# How far does the thin-layer formula for reflectance anisotropy hold?

I want to interpret the normal-incidence reflectance anisotropy of InP(001) 2×4, with a complex bulk dielectric function, using

$$\frac{r_x-r_y}{r}=-\frac{4\pi i d}{\lambda}\,\frac{\varepsilon_x-\varepsilon_y}{\varepsilon_b-1}.$$

This grows without bound with the thickness $d$, with the layer's response, and as $\varepsilon_b\to1$. Is $d\ll\lambda$ enough? What replaces the formula in each limit, and where?

## Answer

The condition $d\ll\lambda$ is not sufficient: layer strength, bulk contrast and bulk index each set a further crossover.

### Premises and dimensionless groups

Take time dependence $e^{-i\omega t}$, vacuum wavelength $\lambda=2\pi/k$, and linear, local, nonmagnetic media. Vacuum fills $z<0$. A uniform layer with principal values $\varepsilon_j=n_j^2$ ($j=x,y$) fills $0<z<d$, and isotropic bulk with $\varepsilon_b=N^2$ lies beyond. Indices have nonnegative real and imaginary parts. Define $\Delta\varepsilon=\varepsilon_x-\varepsilon_y$, $\bar\varepsilon=(\varepsilon_x+\varepsilon_y)/2$ and $\rho=(r_x-r_y)/r$, where $r$ is the mean of the electric-field reflection coefficients at $z=0$.

The problem has two lengths, so $\rho$ depends on the three dielectric constants and on $\kappa=2\pi d/\lambda$.

Continuity of $E$ and $E'$ with the transmitted wave gives, in the layer,

$$E\propto\cos[n_jk(d-z)]-i\frac{N}{n_j}\sin[n_jk(d-z)].$$

The admittance $Y=E'/(ikE)$ at $z=0$ is therefore

$$Y_j=\frac{N-i\kappa\varepsilon_j\tau_j}{1-iN\kappa\tau_j},\qquad \tau_j=\frac{\tan n_j\kappa}{n_j\kappa}=1+\frac{\varepsilon_j\kappa^2}{3}+\dots$$

Matching to vacuum gives $r_j=(1-Y_j)/(1+Y_j)$, hence

$$\rho=\frac{2(Y_x-Y_y)}{Y_xY_y-1}.\tag{1}$$

### Thickness

**Thin.** At fixed dielectric constants, $Y_j=N-i\kappa(\varepsilon_j-\varepsilon_b)(1+iN\kappa)+O(\kappa^3)$, so

$$\rho=\frac{-2i\kappa\Delta\varepsilon\,[1+iN\kappa+O(\kappa^2)]}{\varepsilon_b-1-2iN\kappa(\bar\varepsilon-\varepsilon_b)+O(\kappa^2)}.\tag{2}$$

For $\varepsilon_b\ne1$ this becomes $\rho=\rho_1[1+i\kappa C+O(\kappa^2)]$, with

$$\rho_1=-\frac{2i\kappa\Delta\varepsilon}{\varepsilon_b-1},\qquad C=N\,\frac{2\bar\varepsilon-\varepsilon_b-1}{\varepsilon_b-1}.$$

Your formula is $\rho_1$. It contains the layer through the product $d\,\Delta\varepsilon$, so it cannot separate thickness from anisotropy. The correction matches the leading term in modulus at $d_*=\lambda/(2\pi|C|)$.

**Thick.** For an absorbing layer and $\kappa\,\mathrm{Im}\,n_j\gg1$,

$$Y_j\simeq n_j\left[1+2\,\frac{N-n_j}{N+n_j}\,e^{2in_j\kappa}\right],$$

so $\rho$ saturates exponentially at $2(n_x-n_y)/(n_xn_y-1)$.

For $\bar\varepsilon=\varepsilon_b$, linearizing (1) in $\Delta\varepsilon$ connects both ends:

$$\rho\simeq\frac{\Delta\varepsilon\,(1-e^{2iN\kappa})}{N(\varepsilon_b-1)}.$$

The linear rise reaches the plateau's modulus at $d_s=\lambda/(4\pi|N|)$. The oscillation decays over a thickness $\lambda/(4\pi\,\mathrm{Im}\,N)$.

### Layer strength

Let $\kappa\to0$ at fixed $s_j=\kappa\varepsilon_j$. Then $Y_j\to N-is_j$ and

$$\rho=\frac{-2i(s_x-s_y)}{\varepsilon_b-1-iN(s_x+s_y)-s_xs_y}.$$

Small $s_j$ gives $\rho_1[1+iN(s_x+s_y)/(\varepsilon_b-1)]$. Large $s_j$ gives

$$\rho\simeq\frac{2i(s_x-s_y)}{s_xs_y}\left[1-iN\left(\frac1{s_x}+\frac1{s_y}\right)\right].$$

At fixed $s_x/s_y$ the signal first grows with strength and finally falls inversely with it, as both $r_j$ approach $-1$. The leading asymptotes have equal moduli at $|s_xs_y|=|\varepsilon_b-1|$.

### Bulk response

**Weak contrast.** Let $\kappa\to0$ at fixed $u=(\varepsilon_b-1)/[2\kappa(\bar\varepsilon-1)]$. Equation (2) gives

$$\rho=\frac{\Delta\varepsilon}{\bar\varepsilon-1}\,\frac1{1+iu}.$$

Large $|u|$ gives $\rho_1(1+i/u)$. Small $|u|$ gives the free-standing value $\Delta\varepsilon/(\bar\varepsilon-1)$ times $1-iu$. The signal is thus finite at $\varepsilon_b=1$, and the two leading asymptotes have equal moduli at $|u|=1$.

**Large index.** Let $\kappa\to0$ at fixed $w=N\kappa$. Then

$$\frac1{Y_j}=\kappa\,\frac{1-iw}{w}+i\kappa^3\varepsilon_j\left(\frac1{w^2}-\frac iw-\frac13\right)+O(\kappa^5),$$

and (1) becomes

$$\rho\simeq-\frac{2i\kappa\Delta\varepsilon}{\varepsilon_b}\left(1-iw-\frac{w^2}{3}\right).$$

Small $|w|$ gives $\rho_1(1-iw)$. Large $|w|$ gives $\tfrac23i\kappa^3\Delta\varepsilon\,(1+3i/w)$. The scaling changes from $d$ to $d^3$ at $|w|=\sqrt3$.

**Loss.** Since $r_{x,y}=r(1\pm\rho/2)$, the difference of the reflectances $|r_j|^2$ divided by their mean is $2\,\mathrm{Re}\,\rho/(1+|\rho|^2/4)$. With $\varepsilon_b-1=|\varepsilon_b-1|e^{i\varphi}$,

$$\mathrm{Re}\,\rho_1=\frac{2\kappa}{|\varepsilon_b-1|}\left(\cos\varphi\,\mathrm{Im}\,\Delta\varepsilon-\sin\varphi\,\mathrm{Re}\,\Delta\varepsilon\right).$$

For small $\varphi$ the bracket is $\mathrm{Im}\,\Delta\varepsilon-\varphi\,\mathrm{Re}\,\Delta\varepsilon$. For strong loss, $\varphi=\pi/2-\delta$ with small $\delta$, it is $-\mathrm{Re}\,\Delta\varepsilon+\delta\,\mathrm{Im}\,\Delta\varepsilon$. It changes sign at $\tan\varphi_0=\mathrm{Im}\,\Delta\varepsilon/\mathrm{Re}\,\Delta\varepsilon$.

### Numbers for a model of InP(001) 2×4

Take $x\parallel[\bar110]$ and $y\parallel[110]$. For the reconstructed layer assume $d$ = 0.5 nm, $\varepsilon_x$ = 8 + 5i and $\varepsilon_y$ = 6 + 4i at two photon energies, on either side of the compiled gap of 1.35 eV (Wing 2021):

- **A:** 0.6 eV, with $\varepsilon_b$ assumed equal to the compiled high-frequency constant, 9.6 (Rakita 2019).
- **B:** 3 eV, with an assumed $\varepsilon_b$ = 10 + 15i.

The results belong to this model.

| Quantity | A | B |
|---|---|---|
| $\kappa$ | 0.00152 | 0.00760 |
| $\mathrm{Re}\,\rho_1$ | 3.54 × 10⁻⁴ | −0.00104 |
| $\mathrm{Im}\,\rho_1$ | −7.07 × 10⁻⁴ | −0.00164 |
| $\lvert\rho/\rho_1-1\rvert$, with $\rho$ from (1) | 0.00524 | 0.0126 |
| $\kappa\lvert C\rvert$ | 0.00527 | 0.0124 |
| $d_*$ (nm) | 94.9 | 40.4 |
| $d_s$ for $\bar\varepsilon=\varepsilon_b$ (nm) | 53.1 | 7.75 |
| $\lvert s_xs_y\rvert/\lvert\varepsilon_b-1\rvert$ | 1.83 × 10⁻⁵ | 2.25 × 10⁻⁴ |
| $1/\lvert u\rvert$ | 0.00265 | 0.00652 |
| $\lvert w\rvert/\sqrt3$ | 0.00272 | 0.0186 |

The last three rows equal 1 at their crossovers and lie below 1/20 here. Your formula reproduces (1) to better than 2% in both cases, and the term $i\kappa C$ reduces the error more than tenfold.

For thicker layers the signal leaves the linear rise of your formula around $d_s$: it oscillates for the transparent bulk of A and settles on the plateau for the absorbing bulk of B. The plot shows $|\rho|$ for a layer with $\bar\varepsilon=\varepsilon_b$, from (1) linearized in $\Delta\varepsilon$, in units of $|\Delta\varepsilon/[N(\varepsilon_b-1)]|$. The thickness is scaled by $d_s$, which is 53.1 nm for A and 7.75 nm for B, both far below $\lambda$.

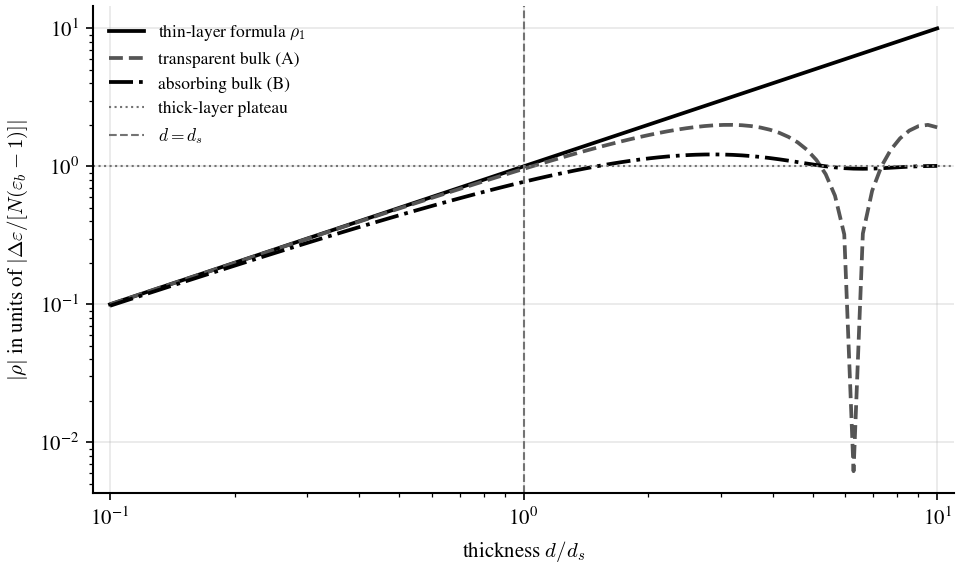

Bulk loss reverses the signal. Case A has $\varphi=0$, while case B has $\varphi$ = 59.0°, beyond $\varphi_0$ = 26.6°. The same layer therefore reflects $x$-polarized light more strongly in A and $y$-polarized light more strongly in B.